FIRST-ORDER FERROELECTRIC TRANSITION: COEXISTENCE, LATENT HEAT AND STABILITY LIMITS

Premises and conventions

The polarisation P is uniform and lies along one cubic axis. G is the free energy per volume at zero stress, measured from the state P = 0 at the same temperature T:

G(P, T) = A P²/2 − B P⁴/4 + C P⁶/6, with A = a(T − T₀).

The coefficients a, B and C are positive and independent of temperature. SI units are used. The macroscopic electric field E is zero except in Problems 7 and 8(e). The state P = 0 is called cubic and a state with P ≠ 0 polar. A state is called locally stable if it is a local minimum of G with respect to P. The abbreviation x = P² is used throughout. Subscript c marks coexistence and subscript 1 the upper stability limit of the polar state.

Problem 1. Stationary states

Find the stationary states of G and decide which are locally stable. Express G and its curvature at a polar stationary state through x alone, without A.

Solution. The first derivative is

∂G/∂P = P (A − Bx + Cx²).

It vanishes at P = 0 and at the positive roots of Cx² − Bx + A = 0,

x± = [B ± √(B² − 4AC)]/(2C).

The second derivative is

∂²G/∂P² = A − 3Bx + 5Cx².

At P = 0 it equals A, so the cubic state is locally stable for A > 0. At a polar stationary state A = Bx − Cx², and substitution gives

∂²G/∂P² = 2x(2Cx − B).

For A < B²/(4C) the root x₊ exceeds B/(2C). The curvature there is positive, and the two states P = ±√x₊ are minima. For 0 < A < B²/(4C) the root x₋ lies between 0 and B/(2C), so the states P = ±√x₋ are maxima that separate the cubic minimum from the polar ones. For A ≤ 0 the root x₋ is not positive and adds no further state.

The same substitution in G gives

G = x(A/2 − Bx/4 + Cx²/6) = x(Bx/4 − Cx²/3),

G = x²(3B − 4Cx)/12 at a polar stationary state.

Problem 2. Coexistence

Find the value of A at which the cubic and the polar minimum have equal free energy, and the polarisation of the polar phase there. Which phase has the lower G on either side?

Solution. The cubic state has G = 0. By the last formula of Problem 1, a polar stationary state has G = 0 at

x_c = P_c² = 3B/(4C).

This exceeds B/(2C), so the state is a minimum. The stationarity condition then fixes A:

A_c = Bx_c − Cx_c² = 3B²/(4C) − 9B²/(16C) = 3B²/(16C).

The coexistence temperature is therefore

T_c = T₀ + 3B²/(16aC).

The root x₊ falls as A rises, because the square root in it falls. For A < A_c this gives x₊ > 3B/(4C), hence G < 0, and the polar phase has the lower free energy. For A_c < A < B²/(4C) the polar minimum has G > 0, and the cubic phase has the lower free energy. On passing T_c the equilibrium polarisation jumps between √(3B/(4C)) and zero, so the transition is of first order.

Problem 3. Latent heat

Find the heat per volume absorbed when the polar phase turns into the cubic phase at T_c.

Solution. Let g₀(T) be the free energy per volume of the cubic state. The polar phase has the free energy g₀(T) + G(P(T), T), where P(T) is its equilibrium polarisation. Its entropy per volume is minus the total temperature derivative:

S_polar = −dg₀/dT − ∂G/∂T − (∂G/∂P)(dP/dT).

The last term vanishes because ∂G/∂P = 0 at equilibrium. The first term is the entropy of the cubic phase. Since A is the one coefficient that depends on T,

S_cubic − S_polar = ∂G/∂T = aP²/2.

At coexistence the transition is reversible, and the heat absorbed is T_c times the entropy difference:

L = T_c a P_c²/2 = 3aBT_c/(8C).

L is positive, so heat is taken up on heating through the transition and given off on cooling.

Problem 4. Stability limits

Up to which temperature does the polar phase stay locally stable on heating, and down to which temperature does the cubic phase stay locally stable on cooling? How does T_c divide the interval between the two?

Solution. The polar minimum x₊ exists while the square root in Problem 1 is real and non-zero, that is for A < B²/(4C). At

A₁ = B²/(4C)

the minimum x₊ and the maximum x₋ merge at x₁ = B/(2C). The slope for P > 0 is then

∂G/∂P = C P (x − x₁)² ≥ 0.

G rises on both sides of the merged point, which is an inflection and no longer a minimum. For larger A the slope is positive at every P > 0, and no polar stationary state remains. The upper limit is

T₁ = T₀ + B²/(4aC).

The cubic state has curvature A and is locally stable for T > T₀. At T₀ itself the leading term of G is −BP⁴/4, so the cubic state has become a maximum. Both phases are thus locally stable for T₀ < T < T₁. With A_c = 3B²/(16C),

T_c − T₀ = (3/4)(T₁ − T₀) and T₁ − T_c = (1/3)(T_c − T₀).

The polar phase can be superheated by one third of the amount by which the cubic phase can be supercooled.

Problem 5. Barrier at coexistence

Find the free energy per volume that separates the two phases at T_c when P changes uniformly.

Solution. At T_c, G vanishes at x = 0 and has a double zero at x = x_c, where both G and its slope are zero. With the leading coefficient C/6 this fixes the form

G = (C/6) x (x − x_c)².

Expansion confirms it: the coefficient of x² is −Cx_c/3 = −B/4, and that of x is Cx_c²/6 = 3B²/(32C) = A_c/2. The derivative with respect to x is

dG/dx = (C/6)(x − x_c)(3x − x_c),

so the maximum between the phases lies at x = x_c/3 = B/(4C). Its height is

w = (C/6)(x_c/3)(2x_c/3)² = 2Cx_c³/81 = B³/(96C²).

A region of volume V that changes phase uniformly at T_c has to pass the energy wV.

Problem 6. Heat of a delayed transition

A polar crystal is superheated to T₁ and turns cubic there, while a reservoir holds it at T₁. Find the heat absorbed per volume.

Solution. At zero field and constant stress the heat absorbed equals the change of the enthalpy H = G + TS, with G and S taken for each phase. Relative to the cubic state at the same temperature, the polar state has free energy G and entropy −ax/2. Hence

H_cubic − H_polar = aTx/2 − G.

At T_c, where G = 0, this returns L. At T₁ the polar state has x₁ = B/(2C), and Problem 1 gives its free energy as

G₁ = x₁²(3B − 4Cx₁)/12 = B³/(48C²).

The heat absorbed is

q₁ = aBT₁/(4C) − B³/(48C²).

Compared with L = aT_c x_c/2, the temperature T₁ replaces T_c, the smaller x₁ = (2/3)x_c replaces x_c, and G₁ is subtracted. The free energy G₁ released in the irreversible step makes the heat smaller than T₁ times the entropy difference.

Problem 7. Coexistence in a field

A weak field E > 0 acts along P. Find the shift of the coexistence temperature to first order in E, and use it to confirm the latent heat.

Solution. In a field the function to be minimised is G − EP. Near P = 0 the minimum moves to P = E/A to first order, and its value −EP/2 is of second order in E. The polar minimum with P > 0 has at T_c the curvature

2x_c(2Cx_c − B) = 3B²/(4C) = 4A_c.

This is positive, so a small change of E or T displaces the minimum by a small amount and alters its value through that displacement in second order. To first order, the value of the polar minimum at T_c + δT is therefore

(aP_c²/2) δT − P_c E.

Setting it equal to the value of the cubic minimum, which is zero to this order, gives

δT = 2E/(aP_c).

The Clausius–Clapeyron relation for a field reads dT_c/dE = ΔP/ΔS, where ΔP = P_c is the polarisation lost on heating and ΔS = L/T_c the entropy gained. Solved for the latent heat,

L = T_c P_c/(dT_c/dE) = aT_c P_c²/2,

in agreement with Problem 3.

Problem 8. A model of the cubic–tetragonal transition of KNbO₃

A model crystal stands for KNbO₃ at its cubic–tetragonal transition, with P along the tetragonal axis. Its parameters are assumed:

T_c = 700 K
a = 5 × 10⁵ J m C⁻² K⁻¹
B = 1.2 × 10⁹ J m⁵ C⁻⁴
C = 1.5 × 10¹⁰ J m⁹ C⁻⁶

Find (a) the polarisation at coexistence and the two stability limits, (b) the latent heat, also per area of a memory layer 20 nm thick, (c) the heat absorbed if the transition is delayed to T₁, (d) the barrier at T_c for a cube of edge 10 nm that changes phase uniformly, and (e) the first-order shift of coexistence in a field of 10⁵ V/m. The layer is treated as uniform and stress-free, with the coefficients of the model crystal.

Solution.

(a) Problem 2 gives

P_c = √(3B/(4C)) = 0.245 C/m².

The temperature T₀ follows from T_c:

T₀ = T_c − 3B²/(16aC) = 664 K.

The upper limit follows from Problem 4:

T₁ = T₀ + B²/(4aC) = 712 K.

The polar phase can be superheated by 12 K and the cubic phase supercooled by 36 K. Just below T₁ the polar phase still carries a polarisation close to √(B/(2C)) = 0.200 C/m², which drops to zero when the phase is lost.

The plot below shows G(P) of the model crystal at T₀, T_c and T₁, with E = 0 and the assumed a, B and C held fixed; G is even in P, so only P ≥ 0 is drawn. At T_c the polar minimum lies level with the cubic one at G = 0, and a barrier separates them. At T₁ the polar minimum has flattened into an inflection at P = 0.200 C/m², while at T₀ the barrier is gone and G falls from P = 0 straight to the polar minimum.

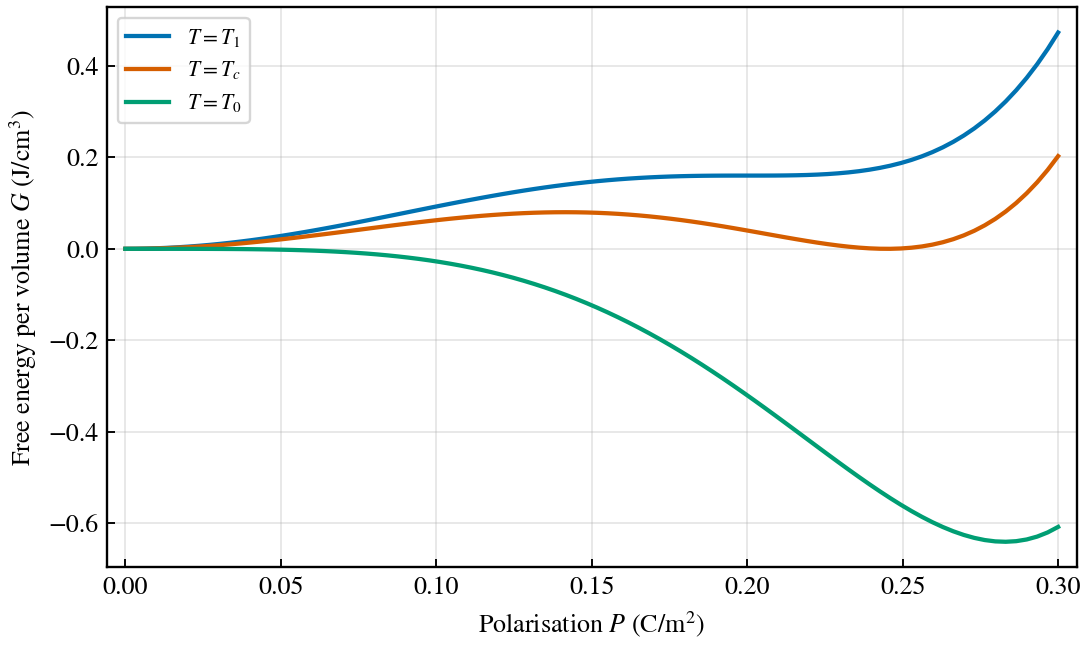

(b) The latent heat per volume is

L = 3aBT_c/(8C) = 10.5 J/cm³.

A layer of thickness d that turns cubic at T_c absorbs Ld = 0.210 J/m² per area.

(c) If the polar phase persists up to T₁, Problem 6 gives

q₁ = 6.96 J/cm³,

which is less than L. In this model a heat measured on a superheated crystal and inserted for L would thus underestimate the latent heat at coexistence.

(d) The barrier per volume is

w = B³/(96C²) = 0.0800 J/cm³.

For the cube this amounts to 0.499 eV, or 8.28 times the thermal energy k_B T_c. The energy wV is proportional to the volume, so a cube of twice the edge has eight times this barrier.

(e) The field raises the coexistence temperature by

δT = 2E/(aP_c) = 1.63 K

to first order. This is smaller than the superheating range T₁ − T_c at zero field.

These values belong to the model with its assumed parameters and are not measured properties of KNbO₃. The relations among them follow from the form of G: coexistence at A = 3B²/(16C) with P² = 3B/(4C), latent heat 3aBT_c/(8C) per volume, and loss of the polar phase on heating at A = B²/(4C).